\appendix
\section{Step and scan speed in directional sequential lateral solidification}

\subsection{Problem}

A silicon film of thickness $d=50\,\mathrm{nm}$ lies on a substrate held at $T_0=300\,\mathrm{K}$. A laser fires at the rate $f=600\,\mathrm{Hz}$, and each pulse melts a long straight stripe of width $w=3\,\mu\mathrm{m}$ in the film. Between two pulses the stripe advances, perpendicular to its length, by a step $s>0$, so that the scan speed is $V=fs$. The coordinate $x$ is fixed in the film and points in the direction of advance. Pulse $n=0,1,2,\dots$ melts the interval
\begin{equation}
a_n<x<a_n+w,\qquad a_n=ns .
\label{eq:sls-stripe}
\end{equation}
We call $a_n$ the trailing edge and $a_n+w$ the leading edge. A grain boundary that runs parallel to the stripe is called transverse. The process is called directional if one and the same set of grains is lengthened by every pulse.

The film is described by the following model.
\begin{enumerate}
\item A pulse melts the stripe instantaneously through the whole thickness and leaves the melt at the temperature $T_p$. The film outside the stripe stays solid and unchanged.
\item The melt has a uniform temperature $T$ and a heat capacity $C$ per unit volume. It loses heat to the substrate at the rate $h(T-T_0)$ per unit area. Lateral conduction and the latent heat released at the solidification fronts are left out of its heat balance.
\item When the melt has cooled to the melting temperature $T_m$, a straight front leaves each edge and moves inward at the constant speed $u$. It continues the grains whose interior is cut by that edge, and these grains keep their orientation and width. An edge that falls on a transverse boundary is not counted as continuing the grains that end there.
\item Two fronts that meet stop and leave a transverse boundary. If the melt first reaches the nucleation temperature $T_n<T_m$, the remaining liquid freezes at once into new fine grains, which stop the fronts.
\item The initial film consists of fine grains, whose size is left out of all lengths. Edges at different positions in it cut different grains.
\end{enumerate}

The parameters of the model are assumed round values: $C=2.5 \times 10^{6}\,\mathrm{J\,m^{-3}\,K^{-1}}$, $h=2.5 \times 10^{5}\,\mathrm{W\,m^{-2}\,K^{-1}}$, $u=10\,\mathrm{m\,s^{-1}}$, $T_p=2000\,\mathrm{K}$, $T_m=1700\,\mathrm{K}$ and $T_n=1200\,\mathrm{K}$. Results that depend on them are properties of this model film.

\begin{enumerate}
\item[(a)] Find the lateral growth length $G$, defined as the distance that an unobstructed front covers before the melt nucleates. Show that the given stripe closes by lateral growth, and find the smallest film thickness for which it does.
\item[(b)] Derive the condition on $s$ for directional growth and the length of the grains after $N$ pulses.
\item[(c)] Find the bound on the scan speed for the given stripe and the bound when the width may be chosen freely. Apply the result to a stripe of width $w'=6\,\mu\mathrm{m}$.
\item[(d)] Each stripe may be displaced from its nominal position by up to $\delta=0.1\,\mu\mathrm{m}$ in either direction. Show that the step $s_1=1.2\,\mu\mathrm{m}$ keeps the growth directional. Find the number of pulses that guarantees grains as long as a transistor channel of length $\Lambda=18\,\mu\mathrm{m}$ laid along $x$, and the mean number of times that a point is melted during a long scan.
\item[(e)] Describe the grains produced by the step $s_2=1.8\,\mu\mathrm{m}$ without positioning errors.
\end{enumerate}

\subsection{Solution}

\subsubsection*{(a) Lateral growth length and closure of the stripe}

A unit area of melt has the heat capacity $Cd$, so premise 2 gives the heat balance
\begin{equation}
Cd\,\dot T=-h\,(T-T_0),
\label{eq:sls-balance}
\end{equation}
where the dot denotes the time derivative. We count the time $t$ from the moment at which the melt passes through $T_m$ and the fronts start. The solution with $T(0)=T_m$ is
\begin{equation}
T(t)=T_0+(T_m-T_0)\,e^{-t/\tau},\qquad \tau=\frac{Cd}{h},
\label{eq:sls-cooling}
\end{equation}
and the cooling time has the value
\begin{equation}
\tau=\frac{(2.5 \times 10^{6}\,\mathrm{J\,m^{-3}\,K^{-1}})(50\,\mathrm{nm})}{2.5 \times 10^{5}\,\mathrm{W\,m^{-2}\,K^{-1}}}=500\,\mathrm{ns}.
\end{equation}
Setting $T=T_n$ in Eq.~(\ref{eq:sls-cooling}) gives the time available for lateral growth,
\begin{equation}
t_{\mathrm{nuc}}=\tau\ln\frac{T_m-T_0}{T_n-T_0}
=(500\,\mathrm{ns})\ln\frac{1400\,\mathrm{K}}{900\,\mathrm{K}}
=221\,\mathrm{ns}.
\end{equation}
In this time a front covers the distance
\begin{equation}
G=u\,t_{\mathrm{nuc}}=\frac{uCd}{h}\ln\frac{T_m-T_0}{T_n-T_0}
=(10\,\mathrm{m\,s^{-1}})(221\,\mathrm{ns})=2.21\,\mu\mathrm{m}.
\label{eq:sls-G}
\end{equation}

After pulse $n$ the two fronts are at $a_n+ut$ and $a_n+w-ut$. Equating these positions gives the time $t_c$ and the place $m_n$ of their meeting,
\begin{equation}
t_c=\frac{w}{2u},\qquad m_n=a_n+\frac{w}{2}.
\label{eq:sls-meeting}
\end{equation}
The stripe closes by lateral growth if the fronts meet no later than the melt nucleates, $t_c\le t_{\mathrm{nuc}}$. Multiplication by $u$ turns this into the closure condition
\begin{equation}
\frac{w}{2}\le G .
\label{eq:sls-closure}
\end{equation}
Here $w/2=1.50\,\mu\mathrm{m}$ is smaller than $G$, and the stripe closes. The fronts meet at $t_c=150\,\mathrm{ns}$, when the last liquid is at $T(t_c)=1337\,\mathrm{K}$, above $T_n$.

By Eq.~(\ref{eq:sls-G}), $G$ is proportional to $d$ when the other parameters are held fixed. The closure condition is therefore met down to the thickness
\begin{equation}
d_c=d\,\frac{w}{2G}=(50\,\mathrm{nm})\,\frac{3\,\mu\mathrm{m}}{4.42\,\mu\mathrm{m}}=33.9\,\mathrm{nm}.
\end{equation}

To treat the pulses one at a time, we need the film to be solid when the next pulse arrives. From Eq.~(\ref{eq:sls-cooling}), cooling from $T_p$ to $T_m$ takes
\begin{equation}
t_p=\tau\ln\frac{T_p-T_0}{T_m-T_0}=97.1\,\mathrm{ns}.
\end{equation}
Whatever the width of the stripe, no liquid remains later than $t_p+t_{\mathrm{nuc}}=318\,\mathrm{ns}$ after a pulse. This is shorter than the pulse period $1/f=1.67\,\mathrm{ms}$, so each pulse finds a solid film.

\subsubsection*{(b) The bound on the step}

A front stops either at the middle of the stripe or after the distance $G$, whichever comes first. It therefore advances by
\begin{equation}
\ell=\min\left(\frac{w}{2},\,G\right).
\label{eq:sls-ell}
\end{equation}
Pulse $n$ leaves a forward zone $F_n$, grown from the trailing edge in the direction of the scan, and a backward zone $B_n$, grown from the leading edge against it:
\begin{equation}
F_n:\ a_n<x<a_n+\ell,\qquad B_n:\ a_n+w-\ell<x<a_n+w .
\label{eq:sls-zones}
\end{equation}
In a stripe that closes, the two zones touch at $m_n$. In a stripe with $w>2G$, they are separated by a band of nucleated grains of width $w-2G$.

The leading edge $a_n+w$ lies beyond all earlier stripes, because $s>0$. It cuts the initial film, so by premise 5 the zone $B_n$ consists of grains that no earlier pulse has lengthened. Grains that are lengthened by pulse after pulse must thus be carried on by the forward fronts, passing from $F_n$ to $F_{n+1}$.

The grains of $F_n$ end at $a_n+\ell$. By premise 3, the forward front of pulse $n+1$ continues them if its starting edge $a_{n+1}=a_n+s$ lies inside $F_n$, that is, if
\begin{equation}
a_n<a_n+s<a_n+\ell .
\end{equation}
If instead $s\ge\ell$, this edge and all later ones lie at or beyond the end of those grains, which are then not lengthened again. The condition does not depend on $n$, so by induction it carries the grains of $F_0$ through every pulse. Hence $s<\ell$ is necessary and sufficient for directional growth in the model. For a stripe that closes, it reads
\begin{equation}
s<\frac{w}{2}\le G .
\label{eq:sls-step}
\end{equation}
Under this condition the boundary at $m_n$ lies inside stripe $n+1$ and is melted away by the next pulse. For the given stripe the step must be smaller than $1.50\,\mu\mathrm{m}$.

Each pulse after the first melts back the length $\ell-s$ of the growing grains and then regrows the length $\ell$. The net gain is $s$ per pulse. After $N$ pulses, numbered $0$ to $N-1$, the grains reach from $a_0=0$ to $a_{N-1}+\ell$ and have the length
\begin{equation}
L_N=(N-1)\,s+\ell ,
\label{eq:sls-length}
\end{equation}
with $\ell=w/2$ for the given stripe. No transverse boundary interrupts them over this length.

\subsubsection*{(c) The bound on the scan speed}

Multiplying Eq.~(\ref{eq:sls-step}) by the pulse rate gives
\begin{equation}
V=fs<\frac{fw}{2}\le fG .
\label{eq:sls-speed}
\end{equation}
For the given stripe the first inequality sets the limit,
\begin{equation}
V<\frac{fw}{2}=(600\,\mathrm{s^{-1}})(1.50\,\mu\mathrm{m})=0.900\,\mathrm{mm\,s^{-1}} .
\end{equation}
This value does not depend on the thermal parameters, provided that the stripe closes and the film is solid before the next pulse.

If the width may be chosen, the bound $f\ell$ rises in proportion to $w$ up to $w=2G=4.42\,\mu\mathrm{m}$ and is constant beyond that width, by Eq.~(\ref{eq:sls-ell}). For every width, therefore,
\begin{equation}
V<fG=(600\,\mathrm{s^{-1}})(2.21\,\mu\mathrm{m})=1.33\,\mathrm{mm\,s^{-1}} .
\label{eq:sls-ceiling}
\end{equation}
The bound for the given stripe is the fraction $w/(2G)=0.679$ of this value.

The stripe of width $w'=6\,\mu\mathrm{m}$ violates Eq.~(\ref{eq:sls-closure}). Its fronts stop after the distance $G$ and leave between them a nucleated band of width $w'-2G=1.58\,\mu\mathrm{m}$. A step between $G$ and $w'/2=3\,\mu\mathrm{m}$ places the next trailing edge in this band, so that the next forward front continues newly nucleated grains. Directional growth with this stripe requires $s<G$, and its speed bound is that of Eq.~(\ref{eq:sls-ceiling}).

A knee at the width $2G$ divides each curve of the speed bound $f\ell$ against stripe width into a common rising line, where the fronts meet, and a plateau $fG$, where nucleation stops them. The curves are drawn for $f=600\,\mathrm{Hz}$ and the thicknesses $25$, $50$ and $75\,\mathrm{nm}$, with the other parameters unchanged, and growth is directional below them. For the given film $w$ lies on the rising line and $w'$ on the plateau, so a thicker film raises the bound only for the wider of these two stripes.

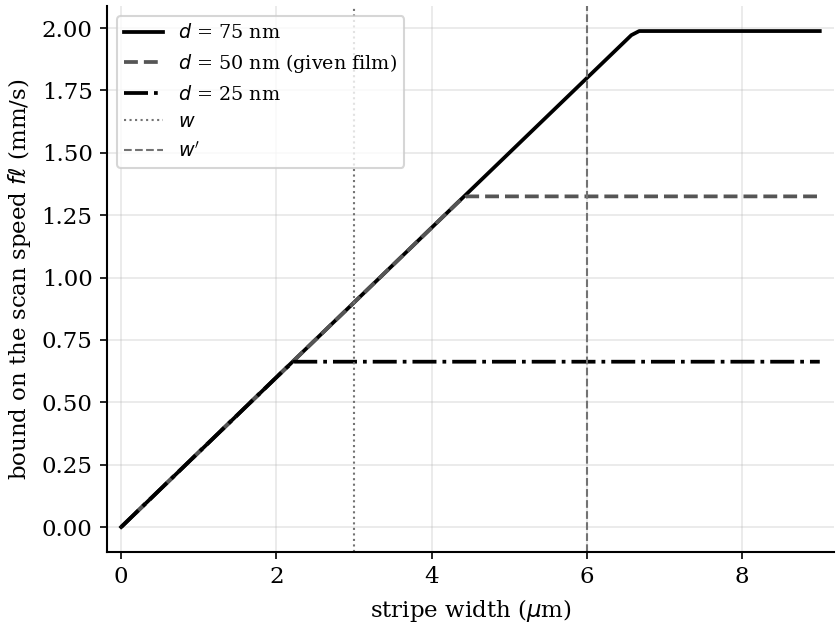

\subsubsection*{(d) A step with positioning errors}

Let the trailing edges be at $a_n=ns+\epsilon_n$, with $|\epsilon_n|\le\delta$ and with the width unchanged. The actual step is
\begin{equation}
a_{n+1}-a_n=s+\epsilon_{n+1}-\epsilon_n ,
\end{equation}
which can take any value from $s-2\delta$ to $s+2\delta$. The argument of part (b) concerns one pair of successive pulses at a time. It therefore applies to unequal steps, provided that each is positive and smaller than $w/2$. This holds for all admissible errors when
\begin{equation}
2\delta<s<\frac{w}{2}-2\delta ,
\qquad\mbox{that is,}\qquad
0.200\,\mu\mathrm{m}<s<1.30\,\mu\mathrm{m}.
\label{eq:sls-window}
\end{equation}
The speed at which directional growth is guaranteed is correspondingly below $f(w/2-2\delta)=0.780\,\mathrm{mm\,s^{-1}}$. The step $s_1$ lies inside the interval (\ref{eq:sls-window}) and gives
\begin{equation}
V_1=fs_1=(600\,\mathrm{s^{-1}})(1.2\,\mu\mathrm{m})=0.720\,\mathrm{mm\,s^{-1}} .
\end{equation}

The grains now reach from $a_0$ to $a_{N-1}+w/2$. Their length differs from Eq.~(\ref{eq:sls-length}) by $\epsilon_{N-1}-\epsilon_0$, since the errors of the intermediate pulses cancel in the sum of the steps. The least possible length is $L_N-2\delta$, and requiring it to be at least $\Lambda$ gives
\begin{equation}
N\ge 1+\frac{\Lambda-w/2+2\delta}{s_1}
=1+\frac{16.7\,\mu\mathrm{m}}{1.2\,\mu\mathrm{m}}=14.92 .
\end{equation}
The smallest such integer is $N=15$. The nominal grain length is then $18.3\,\mu\mathrm{m}$, and the least possible length is $18.1\,\mu\mathrm{m}$. The time from the first pulse to the last is $(N-1)/f=23.3\,\mathrm{ms}$.

To count the meltings, take the stripes at their nominal positions and let $\chi(x)$ equal $1$ for $0<x<w$ and $0$ elsewhere. In a long scan the point $x$ is melted $\sum_{n\ge0}\chi(x-ns)$ times. We average this number over one step, starting from a point $x_0>w$. The shifted integration intervals join without overlap and cover the whole range in which $\chi=1$, so the mean is
\begin{equation}
\bar k=\frac{1}{s}\int_{x_0}^{x_0+s}\sum_{n\ge0}\chi(x-ns)\,\mathrm{d}x
=\frac{1}{s}\int_0^w\mathrm{d}x=\frac{w}{s}.
\end{equation}
By Eq.~(\ref{eq:sls-step}), directional growth implies $\bar k>2$. For the step $s_1$ the mean is $\bar k=2.5$.

\subsubsection*{(e) A step beyond the bound}

The step $s_2$ satisfies $w/2<s_2<w$. The trailing edge $a_{n+1}$ now lies beyond $m_n$, inside the backward zone $B_n$. The boundary at $m_n$ is outside all later stripes and survives. Of $B_n$, the part between $m_n$ and $a_{n+1}$ stays solid; its length is $s_2-w/2$. The forward front of pulse $n+1$ continues these grains over the further distance $w/2$, up to the boundary at $m_{n+1}$, which survives in turn. The finished grains thus have the length
\begin{equation}
m_{n+1}-m_n=\left(s_2-\frac{w}{2}\right)+\frac{w}{2}=s_2=1.8\,\mu\mathrm{m},
\end{equation}
however many pulses follow. A channel of length $\Lambda$ in the scanned region, with neither end on a transverse boundary, crosses $\Lambda/s_2=10$ such boundaries, whereas a channel placed within the grains of part (d) crosses none.

The scan speed for this step is $V_2=fs_2=1.08\,\mathrm{mm\,s^{-1}}$. It is below $fG=1.33\,\mathrm{mm\,s^{-1}}$ but above $fw/2=0.900\,\mathrm{mm\,s^{-1}}$. The condition $V<fG$ is therefore necessary for directional growth but not sufficient: for a stripe that closes, the necessary and sufficient condition is $V<fw/2$.